Dear colleague,

The nuclear relaxation time $T_1$ of an insulator with dilute paramagnetic impurities follows from four quantities: the impurity density $N$, the strength $C$ of direct relaxation by one impurity, the spin-diffusion coefficient $D$, and the radius $b$ inside which diffusion is blocked. I shall derive for you the formula that connects them, bound its error at finite dilution, take its two limits, and evaluate it for a model of $^{27}$Al in dilute ruby. Units are SI; spin operators are dimensionless and carry hats.

\paragraph{Premises.}
I ask you to grant the following.

\begin{enumerate}
\item Nuclei of spin $I$ and gyromagnetic ratio $\gamma>0$ sit on a rigid lattice in a field $B$ along $z$. Their Zeeman Hamiltonian is $-\hbar\omega\hat I_z$ with $\omega=\gamma B$. There is no quadrupole splitting.

\item The nuclei in each small region have a spin temperature $T_s$, with $\hbar\omega\ll k_BT_s$. To first order in the Boltzmann exponent, $p=\langle\hat I_z\rangle=I(I+1)\hbar\omega/(3k_BT_s)$. If $p_0$ is the value at the lattice temperature $T_L$, I use the variable
\begin{equation}
m=1-\frac{p}{p_0}=1-\frac{T_L}{T_s},
\end{equation}
so that saturation is $m=1$ and equilibrium is $m=0$.

\item Each impurity has spin $S$ and moment $-g\mu_B\hat{\mathbf S}$, with $g\mu_BB\ll k_BT_L$. I keep its $z$ component and treat it as a classical stationary random variable of zero mean, with correlation time $\tau$:
\begin{equation}\label{corr}
\overline{S_z(t)S_z(t-t')}=\tfrac13S(S+1)\,e^{-|t'|/\tau}.
\end{equation}
Its dipolar field is the model's sole link between nuclei and lattice. The impurity stays at $T_L$, so the rate it produces acts on the deviation $p-p_0$. I replace that rate by its average over directions.

\item Mutual spin flips exchange polarization between nuclei $i$ and $j$ at a symmetric rate $W_{ij}$, and $m$ varies slowly over the range of $W_{ij}$.

\item Nuclei closer than $b$ to an impurity are detuned from the rest. They exchange no polarization with those outside and do not contribute to your signal.

\item The impurities are evenly spread. Each serves a spherical cell of radius $R>b$, with $4\pi R^3N/3=1$, and no polarization crosses the cell boundary.
\end{enumerate}

\paragraph{Direct relaxation.}
Put an impurity at the origin and a nucleus at distance $r$, at an angle $\theta$ to the field. The dipolar field of a moment $\boldsymbol\mu$ in the direction $\mathbf n$ is $\mu_0[3(\boldsymbol\mu\cdot\mathbf n)\mathbf n-\boldsymbol\mu]/(4\pi r^3)$. With the transverse axis chosen in the plane of $\mathbf n$ and the field, its transverse part couples to the nucleus as $\hbar v(t)\hat I_x$, where
\begin{equation}\label{coupling}
v(t)=\frac{3\sin\theta\cos\theta}{r^3}\,K\,S_z(t),\qquad
K=\frac{\mu_0}{4\pi}\,g\mu_B\gamma .
\end{equation}
The longitudinal part commutes with $\hat I_z$ and with a density matrix described by a spin temperature, so it does not change $p$ in second order. The whole dipolar field, multiplied by $\gamma$, has magnitude at most $2|S_z|K/r^3$. I therefore add, as the condition for second-order perturbation theory at all $r\ge b$,
\begin{equation}\label{eps}
\epsilon=\frac{4\tau^2K^2S(S+1)}{3b^6}\ll1 .
\end{equation}

In the interaction picture $\hat I_x(t)=\hat I_x\cos\omega t+\hat I_y\sin\omega t$, and the second-order (Bloch--Redfield) equation for times long compared with $\tau$ reads
\begin{equation}
\frac{dp}{dt}=-\int_0^\infty\overline{v(t)v(t-t')}\,
\bigl\langle[\hat I_x(t-t'),[\hat I_x(t),\hat I_z]]\bigr\rangle\,dt' .
\end{equation}
The inner commutator is $i(\hat I_x\sin\omega t-\hat I_y\cos\omega t)$, and the outer one then gives $\hat I_z\cos\omega t'$, whatever the value of $I$. The time integral that remains is
\begin{equation}
\int_0^\infty e^{-t'/\tau}\cos\omega t'\,dt'=\frac{\tau}{1+\omega^2\tau^2}.
\end{equation}
The average of $\sin^2\theta\cos^2\theta$ over the sphere is $2/15$. Together with the factor $9$ from the square of (\ref{coupling}) and the factor $1/3$ from (\ref{corr}), it makes $2/5$. By the third premise, direct relaxation thus gives $dm/dt=-Cm/r^6$, with
\begin{equation}\label{C}
C=\frac25\,K^2S(S+1)\,\frac{\tau}{1+\omega^2\tau^2}.
\end{equation}

\paragraph{Spin diffusion.}
The mutual flips add $\sum_jW_{ij}(m_j-m_i)$ to $dm_i/dt$. Expand $m_j$ about site $i$ to second order in the separation $\mathbf r_{ij}$. I take the rates to have a vanishing first moment, $\sum_jW_{ij}\mathbf r_{ij}=0$, and an isotropic second moment that is the same at every site. The gradient term then drops out, and the second-order term is $D\nabla^2m$ with $D=\frac16\sum_jW_{ij}r_{ij}^2$. The current of $m$ is $-D\nabla m$, and by the last two premises it vanishes at $b$ and at $R$. For a spherically symmetric state, such as the one you prepare by uniform saturation,
\begin{equation}\label{pde}
\frac{\partial m}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}
\Bigl(r^2\frac{\partial m}{\partial r}\Bigr)-\frac{C}{r^6}\,m,\qquad
\frac{\partial m}{\partial r}=0\quad\text{at } r=b,\,R .
\end{equation}

\paragraph{The stationary solution.}
Consider first one impurity in an unbounded medium whose distant nuclei are held at $m=1$. The stationary profile $u(r)$ obeys
\begin{equation}\label{stat}
\frac1{r^2}(r^2u')'=\frac{\beta^4}{r^6}\,u,\qquad u'(b)=0,\qquad u(\infty)=1,
\end{equation}
where a prime on a radial function means $d/dr$ and $\beta=(C/D)^{1/4}$. At the distance $\beta$ the direct rate $C/r^6$ equals the diffusion rate $D/r^2$. Introduce
\begin{equation}
\xi=\frac{\beta^2}{2r^2},\qquad x=\xi(b)=\frac{\sqrt{C/D}}{2b^2},
\end{equation}
and write $\Theta=\xi\,d/d\xi$. Then $r\,d/dr=-2\Theta$, so that $(r^2u')'=4\Theta^2u-2\Theta u$, while $\beta^4/r^4=4\xi^2$. Equation (\ref{stat}) becomes $\Theta^2u-\frac12\Theta u=\xi^2u$. The substitution $u=\xi^{1/4}w$ replaces $\Theta$ by $\Theta+\frac14$ and removes the term linear in $\Theta$:
\begin{equation}
\Theta^2w=\Bigl(\xi^2+\frac1{16}\Bigr)w .
\end{equation}
This is the modified Bessel equation of order $1/4$. Its independent solutions are $I_{1/4}$ and $I_{-1/4}$, where
\begin{equation}\label{series}
I_\nu(\xi)=\frac{(\xi/2)^\nu}{\Gamma(\nu+1)}
\Bigl[1+\frac{\xi^2}{4(\nu+1)}+O(\xi^4)\Bigr].
\end{equation}
Large $r$ is small $\xi$. There $\xi^{1/4}I_{1/4}$ vanishes and $\xi^{1/4}I_{-1/4}$ tends to a constant, so the condition at infinity fixes one coefficient:
\begin{equation}\label{u}
u=\Gamma(\tfrac34)\,(\xi/2)^{1/4}\bigl[I_{-1/4}(\xi)-\kappa\,I_{1/4}(\xi)\bigr].
\end{equation}

The barrier fixes $\kappa$. The recurrence relations of the Bessel functions give
\begin{equation}
\frac{d}{d\xi}\bigl[\xi^{1/4}I_{-1/4}\bigr]=\xi^{1/4}I_{3/4},\qquad
\frac{d}{d\xi}\bigl[\xi^{1/4}I_{1/4}\bigr]=\xi^{1/4}I_{-3/4},
\end{equation}
and hence $u'(b)=0$ requires
\begin{equation}\label{kappa}
\kappa=\frac{I_{3/4}(x)}{I_{-3/4}(x)} .
\end{equation}
Inserting (\ref{series}) into (\ref{u}) and using $(\xi/2)^{1/2}=\beta/(2r)$, you find the distant profile
\begin{equation}\label{far}
u=1-\frac ar+O(r^{-4}),\qquad a=\rho\kappa,\qquad
\rho=\frac{\Gamma(3/4)}{2\Gamma(5/4)}\,\beta=0.676\,\beta .
\end{equation}
I call $a$ the absorption radius, since $1-a/r$ is the stationary profile outside a perfectly absorbing sphere of that radius.

At the barrier itself, the Wronskian relation $I_{-1/4}I_{-3/4}-I_{1/4}I_{3/4}=\sqrt2/(\pi x)$ and the reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$ reduce (\ref{u}) to
\begin{equation}\label{ub}
u(b)=\frac{(x/2)^{-3/4}}{\Gamma(1/4)\,I_{-3/4}(x)}>0 .
\end{equation}
One integration of (\ref{stat}) gives
\begin{equation}\label{flux}
r^2u'(r)=\beta^4\int_b^r\frac{u(s)}{s^4}\,ds,\qquad
a=\beta^4\int_b^\infty\frac{u(s)}{s^4}\,ds,
\end{equation}
the second equation being the limit of the first as $r\to\infty$. Because $u$ starts positive, the first equation makes it increase throughout, so $0<u<1$. It follows that $r^2u'$ lies below $a$ by no more than $\beta^4\int_r^\infty s^{-4}ds$. Integrating $u'\le a/r^2$ from $r$ to infinity bounds $u$ as well:
\begin{equation}\label{ineq}
a-\frac{\beta^4}{3r^3}\le r^2u'\le a,\qquad 1-\frac ar\le u<1 .
\end{equation}

\paragraph{From the profile to the relaxation time.}
By (\ref{flux}), the integral of the direct rate $Cu/r^6$ over the space outside the barrier equals $4\pi Da$. With $N$ impurities per unit volume, this absorption defines a time $T_0$ through
\begin{equation}\label{T0}
\frac1{T_0}=4\pi NDa=\frac{3Da}{R^3}.
\end{equation}
Your recovery curve is a solution of the time-dependent problem (\ref{pde}), so I have to show that its time constant tends to $T_0$.

Separation of variables turns (\ref{pde}) into a regular Sturm--Liouville problem, with modes $\psi(r)e^{-\lambda t}$. Multiplying the mode equation by $r^2\psi$ and integrating by parts shows that $\lambda$ is positive. By Sturm's theorem the slowest mode has no node, so I take it positive; uniform saturation then excites it with a positive amplitude. I define $T_1=1/\lambda$ for this mode.

Write it as $\psi=uf$. Multiply its equation by $u$, multiply (\ref{stat}) by $D\psi$, and subtract. The term in $C$ cancels, leaving
\begin{equation}\label{f}
D\,(r^2u^2f')'=-\frac{r^2u^2f}{T_1}.
\end{equation}
The boundary conditions become $f'(b)=0$ and $uf'=-u'f$ at $R$. Integration over the cell therefore gives
\begin{equation}\label{Tstar}
T_1=T_*\,\frac{\bar f}{f(R)},\qquad
T_*=\frac{\int_b^Rr^2u^2\,dr}{DR^2u(R)\,u'(R)},
\end{equation}
where $\bar f$ is the mean of $f$ with weight $r^2u^2$.

Integration of (\ref{f}) from $b$ to $r$ shows that $f'$ is negative. Hence $f(R)\le\bar f\le f(b)$, and $T_1\ge T_*$. Since $f$ decreases and $u$ increases, the same integral obeys
\begin{equation}
-f'(r)=\frac{\int_b^rs^2u^2f\,ds}{DT_1r^2u(r)^2}\le\frac{f(b)\,r}{3DT_1}.
\end{equation}
A further integration gives $f(R)/f(b)\ge1-R^2/(6DT_1)$. By (\ref{Tstar}), $T_*\ge T_1f(R)/f(b)$, and so
\begin{equation}\label{bracket}
T_*\le T_1\le T_*+\frac{R^2}{6D}.
\end{equation}

To compare $T_*$ with $T_0$, use (\ref{ineq}) and $u^2\ge2u-1\ge1-2a/r$. The numerator of $T_*$ lies between $(R^3/3)(1-3a/R-b^3/R^3)$ and $R^3/3$. Its denominator lies between $Da(1-a/R)[1-\beta^4/(3aR^3)]$ and $Da$, provided $R$ is large enough for both brackets to be positive. Finally $R^2/(6D)=T_0\,a/(2R)$. Thus $L\le T_1/T_0\le U$, with
\begin{equation}\label{LU}
L=1-\frac{3a}R-\frac{b^3}{R^3},\qquad
U=\frac1{(1-a/R)\,[1-\beta^4/(3aR^3)]}+\frac a{2R}.
\end{equation}
Both bounds tend to $1$ as $N\to0$ at fixed $C$, $D$ and $b$. In the dilute limit, meaning that $a/R$, $b^3/R^3$ and $\beta^4/(3aR^3)$ are all small, we have the general result
\begin{equation}\label{main}
\boxed{\;\frac1{T_1}=4\pi ND\rho\,\frac{I_{3/4}(x)}{I_{-3/4}(x)},\quad
\rho=0.676\Bigl(\frac CD\Bigr)^{1/4},\quad x=\frac{\sqrt{C/D}}{2b^2}.\;}
\end{equation}

The other radial modes die out sooner. By the minimum--maximum principle, removing the positive term $C/r^6$ lowers every eigenvalue. Without that term the slowest mode is a constant, and the others are $[\sin k(r-b)+kb\cos k(r-b)]/r$, with $\lambda=Dk^2$. The condition at $R$ is $\tan y=y/(1+k^2Rb)$, where $y=k(R-b)$. It has no root in $0<y\le\pi$, because $\tan y>y$ below $\pi/2$ and $\tan y\le0$ from there to $\pi$. Every higher mode of (\ref{pde}) therefore has a decay time shorter than $R^2/(\pi^2D)=3aT_0/(\pi^2R)$. In the dilute limit this is a small fraction of $T_1$, and after that transient your signal recovers as a single exponential.

\paragraph{The diffusion-limited case.}
For $x\gg1$ use the identity $I_{-3/4}-I_{3/4}=(\sqrt2/\pi)K_{3/4}$, where $K_{3/4}$ is the modified Bessel function of the second kind. That function is positive, so $\kappa<1$. The asymptotic forms $K_\nu\sim\sqrt{\pi/(2x)}\,e^{-x}$ and $I_\nu\sim e^x/\sqrt{2\pi x}$ give $1-\kappa\sim\sqrt2\,e^{-2x}$. Hence $a\to\rho$, and $T_1$ tends to the time $T_D$ given by
\begin{equation}\label{TD}
\frac1{T_D}=4\pi ND\rho=8.49\,N\,C^{1/4}D^{3/4}.
\end{equation}
The barrier radius has dropped out. Equation (\ref{ub}) tells you why: $u(b)$ is exponentially small, so the nuclei next to the barrier are already at the lattice temperature, and the rate is set by transport from farther out.

\paragraph{The case of rapid diffusion.}
For $x\ll1$ the series (\ref{series}) gives
\begin{equation}
\kappa=\frac{\Gamma(1/4)}{\Gamma(7/4)}\Bigl(\frac x2\Bigr)^{3/2}
\Bigl[1+\frac{x^2}7-x^2+O(x^4)\Bigr].
\end{equation}
Now $(x/2)^{3/2}=\beta^3/(8b^3)$, $\Gamma(1/4)=4\Gamma(5/4)$ and $\Gamma(7/4)=\frac34\Gamma(3/4)$. The gamma functions cancel in $a=\rho\kappa$:
\begin{equation}
a=\frac{\beta^4}{3b^3}\Bigl[1-\frac67x^2+O(x^4)\Bigr].
\end{equation}
Since $D\beta^4=C$, the time $T_1$ tends to $T_R$, where
\begin{equation}\label{TR}
\frac1{T_R}=\frac{4\pi NC}{3b^3}=N\int_b^\infty\frac{C}{r^6}\,4\pi r^2\,dr .
\end{equation}
This time $D$ has dropped out. By (\ref{ub}), $u(b)\to1$: diffusion keeps the spin temperature uniform right up to the barrier, and the rate is the volume average of the direct rate.

\paragraph{Consequences for your measurements.}
Each limiting formula overestimates the rate (\ref{main}): the first because $\kappa<1$, the second because $u<1$ in (\ref{flux}). The two coincide when $\rho=\beta^4/(3b^3)$, that is, at $x=\frac12(3\rho/\beta)^{2/3}=0.801$, which I take as the crossover.

The rate (\ref{main}) is proportional to $N$ at every $x$, so varying the concentration at fixed $C$, $D$ and $b$ will not tell you which regime you are in. Varying the field will, provided that $\omega\tau\gg1$ and that $\tau$, $D$ and $b$ do not depend on the field. Equation (\ref{C}) then gives $C\propto B^{-2}$, so that $T_D\propto B^{1/2}$ and $T_R\propto B^2$, and raising the field lowers $x$ toward rapid diffusion.

\paragraph{A model of dilute ruby.}
Let the nuclei stand for $^{27}$Al and the impurities for chromium ions. All the material parameters that follow are assumed, and the results belong to the continuum model (\ref{pde}), not to a measured crystal. For the nuclei I assume $\gamma/2\pi=11$~MHz/T and $D=100$~nm$^2$/s. For the impurities I assume $S=1.5$, $g=2$, $\tau=50$~ns and $b=0.5$~nm, with one impurity per 10000~nm$^3$, so that $R=13.4$~nm. I hold these fixed while the field takes three values, at $T_L=300$~K.

The parameter in (\ref{eps}) is $\epsilon=0.013$, and $g\mu_BB/(k_BT_L)$ is 0.045 at the highest field, so both are small as required. Equations (\ref{C}), (\ref{kappa}), (\ref{far}), (\ref{T0}), (\ref{LU}), (\ref{TD}) and (\ref{TR}) give:

\begin{center}
\begin{tabular}{lccc}
\hline
$B$ (T) & 0.5 & 2 & 10 \\
\hline
$C$ (nm$^6$/s) & 309 & 25.3 & 1.03 \\
$x$ & 3.52 & 1.01 & 0.203 \\
$\kappa$ & 0.999 & 0.765 & 0.123 \\
$a$ (nm) & 0.895 & 0.366 & 0.0266 \\
$T_0$ (s) & 8.89 & 21.7 & 300 \\
$T_D$ (s) & 8.88 & 16.6 & 36.9 \\
$T_R$ (s) & 0.965 & 11.8 & 289 \\
$L$ & 0.799 & 0.918 & 0.994 \\
$U$ & 1.106 & 1.042 & 1.003 \\
\hline
\end{tabular}
\end{center}

At 0.5~T the model is on the diffusion-limited side of the crossover, and $T_D$ falls short of $T_0$ by 0.14 percent. At 10~T it is on the side of rapid diffusion, and $T_R$ falls short by 3.4 percent. At 2~T the two limits fall short by 24 and 46 percent, so there you need the ratio of Bessel functions.

The passage of (\ref{main}) from one limit to the other is shown in the figure, where I plot $T_0$, $T_D$ and $T_R$ against the field with the model's other parameters held fixed. You see that $T_0$ lies above both limits, following $T_D$ (roughly $\propto B^{1/2}$) at low field and approaching $T_R\propto B^2$ at high field. Even the better of the two limits falls visibly short around the crossover at 2.5~T, which lies close to the middle field of the table.

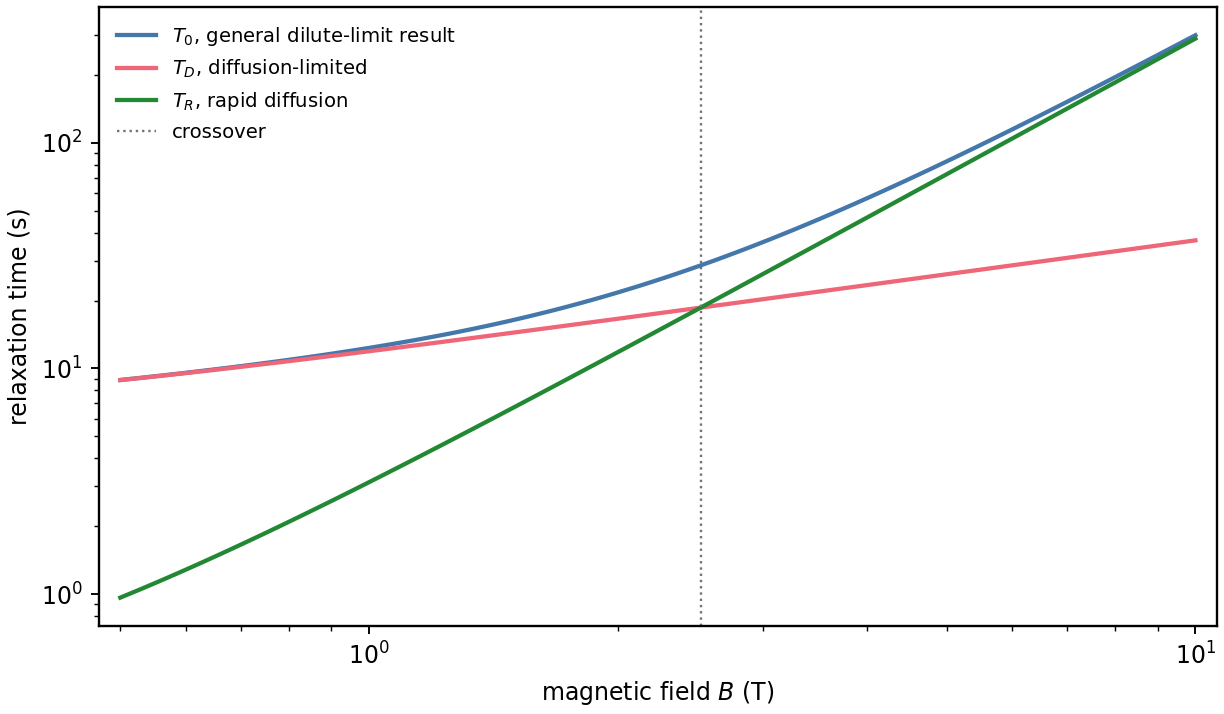

For that middle field, integration of the profile (\ref{u}) in the bracket (\ref{bracket}) places $T_1$ between 20.5~s and 20.8~s. Direct diagonalisation of (\ref{pde}) on fifty logarithmically spaced shells gives 20.7~s, inside the bracket, and the dilute-limit value of 21.7~s from (\ref{main}) exceeds this by 5 percent. All higher modes have decay times below 0.18~s, so after this short transient the model's $^{27}$Al signal recovers with the single time constant $T_1=20.7$~s.

Yours sincerely,\\
your colleague in theory